OHMIC AND HARD-WALL STOCHASTIC HEATING: WHERE THEY BALANCE

A radio-frequency current heats the electrons of a capacitive discharge in two ways in the model below: by collisions with gas in the bulk, and by reflection from the moving sheath edges. This guide derives the collision frequency at which the two powers are equal. At each "Predict" line, cover the text below it and answer first.

1. Premises and conventions

The discharge is one-dimensional, with x pointing from the left electrode to the right one. Powers are cycle averages per unit electrode area. The elementary charge is e > 0, the electron mass is m, and the electron temperature T_e is written as an energy. Angle brackets ⟨ ⟩ mean an average over one period.

(a) Immobile, singly charged positive ions of uniform density n fill the whole gap. Electrons of the same density n fill a bulk of length d. The two sheaths contain no electrons, and there are no negative ions.

(b) The current density is J(t) = J₁ cos ωt. The displacement current in the bulk is dropped, and so is the bulk field where it meets the sheath.

(c) Bulk electrons lose drift momentum to the gas at a constant momentum-transfer frequency ν.

(d) Each sheath edge is a hard wall: every electron that meets it is reflected elastically and instantaneously in the frame of the edge. Each encounter is counted as one reflection.

(e) The electrons arriving at an edge have a Maxwellian distribution of density n and temperature T_e that is stationary in the laboratory frame and the same at every phase of the cycle.

(f) The edge speed is small compared with the thermal speed v_t = √(T_e/m), and the power is kept to second order in the edge speed.

2. How fast do the sheath edges move?

Let the right-hand edge be at x_s(t), with velocity u = dx_s/dt. In the sheath the charge density is en, so Gauss's law gives dE/dx = en/ε₀. With E = 0 at the edge,

E(x,t) = (en/ε₀)(x − x_s).

No particle current flows in the sheath, because the ions are immobile and the electrons are absent. The current there is displacement current:

J = ε₀ ∂E/∂t = −en u.

Predict: the bulk electrons carry the same J by drifting at a velocity w. Is w larger than, smaller than or equal to u?

In the bulk J = −en w. Current continuity therefore gives w = u. Both velocities are

u(t) = w(t) = −u₀ cos ωt, with u₀ = J₁/(en).

At the left-hand edge x_L the field is again (en/ε₀)(x − x_L), now for x < x_L. The same steps give the same velocity u. The two edges move together, so d stays constant.

3. Ohmic heating of the bulk

The drift obeys

m dw/dt = −eE − mνw,

which gives the bulk field

E = −(m/e)(dw/dt + νw).

The power per unit volume is

JE = (−enw)E = nm(w dw/dt + νw²).

Predict: which of these two terms survives the average over a cycle?

The first term is the time derivative of nmw²/2. Since w is periodic, its average is zero. The second has ⟨w²⟩ = u₀²/2. Multiplying by the length d gives

S_ohm = ½ nmν d u₀² = m ν d J₁²/(2e²n).

The inertial term stores energy and returns it; the collisional term supplies the heating.

4. One reflection from a moving edge

Take the right-hand edge. Positive u means that it moves away from the plasma. An electron with x-velocity v meets it if v > u.

In the frame of the edge the electron arrives with v − u and leaves with −(v − u). Back in the laboratory frame its velocity is

v_r = −(v − u) + u = 2u − v.

The velocity components parallel to the edge do not change, so the energy gained is

ΔW = (m/2)(v_r² − v²) = (m/2)(4u² − 4uv) = −2mu(v − u).

For v > u, an approaching edge (u < 0) gives energy and a receding edge (u > 0) takes it.

Predict: the edge approaches for half the cycle and recedes for the other half. Do gain and loss cancel?

The answer requires the rate of encounters. Let f(v) be the distribution of x-velocities, normalised so that its integral over all v is n. Electrons in the interval dv strike unit area of the edge at the rate (v − u) f(v) dv. Multiplying by ΔW and integrating gives the instantaneous power from one edge:

S(t) = −2mu ∫ from u to ∞ of (v − u)² f(v) dv.

Expanding the factor in front of f,

−2mu(v − u)² = −2muv² + 4mu²v − 2mu³.

The first term changes sign with u. The second is positive for either direction of motion when v > 0. Half of it comes from the u² part of ΔW, and half comes from the higher encounter rate during approach. Gain and loss do not cancel.

5. Averaging over the cycle

The lower limit of the integral also depends on u, so it must be included in the expansion. Define

G(u) = ∫ from u to ∞ of (v − u)² f(v) dv, so that S(t) = −2mu G(u).

The integrand vanishes at the lower limit. Differentiating therefore gives

G′(u) = −2 ∫ from u to ∞ of (v − u) f(v) dv.

At u = 0 this is G′(0) = −2Γ, where

Γ = ∫ from 0 to ∞ of v f(v) dv

is the one-way particle flux. Thus

S(t) = −2m[u G(0) − 2Γu² + terms of order u³ and higher].

Since ⟨u⟩ = 0 and ⟨u²⟩ = u₀²/2, the average to second order is

S_edge = 4mΓ⟨u²⟩ = 2mΓu₀².

Predict: how is Γ related to the mean speed of the electrons?

For the stationary Maxwellian,

f(v) = n exp(−v²/(2v_t²)) / (√(2π) v_t),

and direct integration gives

Γ = n v_t/√(2π).

The mean speed uses the three-dimensional distribution of speeds c:

v_mean = ∫ from 0 to ∞ of c · 4πc² (2πv_t²)^(−3/2) exp(−c²/(2v_t²)) dc.

With ∫ from 0 to ∞ of c³ exp(−c²/(2v_t²)) dc = 2v_t⁴, this becomes

v_mean = 4v_t/√(2π) = √(8T_e/(πm)).

Comparison gives Γ = n v_mean/4, and so

S_edge = ½ mn v_mean u₀² = m v_mean J₁²/(2e²n).

At the left-hand edge the outward velocity is −u. The second-order result depends on u², so that edge supplies the same power. The two sheaths together give

S_stoc = 2S_edge = m v_mean J₁²/(e²n).

6. The size of the next term

The same expansion gives the leading correction. Two more derivatives yield G″(0) = n and G‴(0) = −2f(0). The G″ term enters S(t) as u³ and averages to zero. The G‴ term contributes

(2/3) m f(0)⟨u⁴⟩ = ¼ m f(0)u₀⁴,

because ⟨u⁴⟩ = 3u₀⁴/8. Inserting f(0) = n/(√(2π)v_t) and dividing by S_edge gives a relative correction of u₀²/(8v_t²). This is the measure of premise (f) used in the illustration.

7. The crossover

Predict: the ratio of the two heating powers could contain J₁, n, ω, ν, d and v_mean. Which of them remain?

Dividing the results of sections 3 and 5,

S_ohm/S_stoc = [mνdJ₁²/(2e²n)] / [m v_mean J₁²/(e²n)] = νd/(2v_mean).

The current amplitude and density cancel, and the frequency ω appears in neither power. Setting the ratio to one gives

νd = 2v_mean, or ν_c = 2v_mean/d.

For ν > ν_c ohmic heating is larger; for ν < ν_c stochastic heating is larger. If a mean free path is defined as λ = v_mean/ν, the crossover lies at λ = d/2. The factor 2 comes from counting two sheaths: each supplies ½ mn v_mean u₀², while the bulk supplies ½ mn(νd)u₀².

8. What the stationary distribution contributes

Section 2 found that the bulk drift equals the edge velocity. Premise (e) leaves this drift out of the arriving distribution.

Predict: what happens to S_edge if the Maxwellian moves with the drift, so that f(v) is replaced by f(v − u)?

Put y = v − u. The power from the right-hand edge becomes

S(t) = −2mu ∫ from 0 to ∞ of y² f(y) dy = −mn v_t² u(t).

Its cycle average is zero, and the left-hand edge gives the same average. The stochastic term then vanishes, and there is no crossover at finite ν > 0. The condition νd = 2v_mean therefore belongs to the model with a stationary incident distribution.

9. Numerical illustration: a narrow-gap CF₄ etcher

Consider a model etcher fed with CF₄, with a bulk length d = 2.5 cm. Premises (a) to (f) hold, including the absence of negative ions. The electron temperature is assumed to be 3 eV. The mean speed is then

v_mean = √(8T_e/(πm)) = 1.16 × 10⁶ m/s,

and the crossover frequency is

ν_c = 2v_mean/d = 9.27 × 10⁷ s⁻¹.

To turn this into a pressure, write ν = K n_g, where n_g is the gas density and K is a velocity-independent rate coefficient. Assume K = 10⁻⁷ cm³/s and a gas temperature T_g = 400 K. With the ideal-gas law,

p_c = ν_c k_B T_g/K = 5.12 Pa.

Predict: if d were doubled with T_e, T_g and K fixed, where would the crossover pressure go?

It would halve, because ν_c is proportional to 1/d.

For the power level, assume J₁ = 50 A/m², n = 10¹⁰ cm⁻³ and a drive frequency of 13.56 MHz. The edge speed amplitude is u₀ = J₁/(en) = 3.12 × 10⁴ m/s. The correction u₀²/(8v_t²) is 0.023 %.

The dropped displacement current can be checked as well. From section 3 the bulk field has amplitude (mu₀/e)√(ω² + ν²). Multiplying by ε₀ω and dividing by J₁ = enu₀ gives the ratio of displacement to conduction current,

ε₀mω√(ω² + ν_c²)/(e²n) = 3.4 × 10⁻⁴.

At ν_c the bulk receives S_ohm = 10.3 W/m². Each sheath edge supplies S_edge = 5.14 W/m², so the two edges together match the bulk. For this model etcher the balance lies at p_c = 5.12 Pa, where λ = d/2 = 1.25 cm.

The ohmic power rises in proportion to the gas pressure and crosses the constant stochastic power of the two edges at p_c. Both powers are drawn for the model etcher on logarithmic axes, with d = 2.5 cm, T_e = 3 eV, T_g = 400 K, K = 10⁻⁷ cm³/s, J₁ = 50 A/m² and n = 10¹⁰ cm⁻³ held fixed.

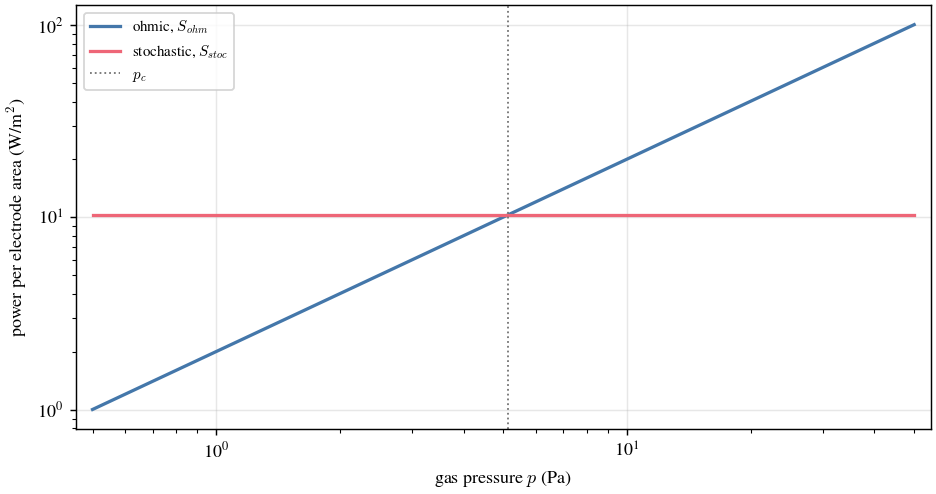

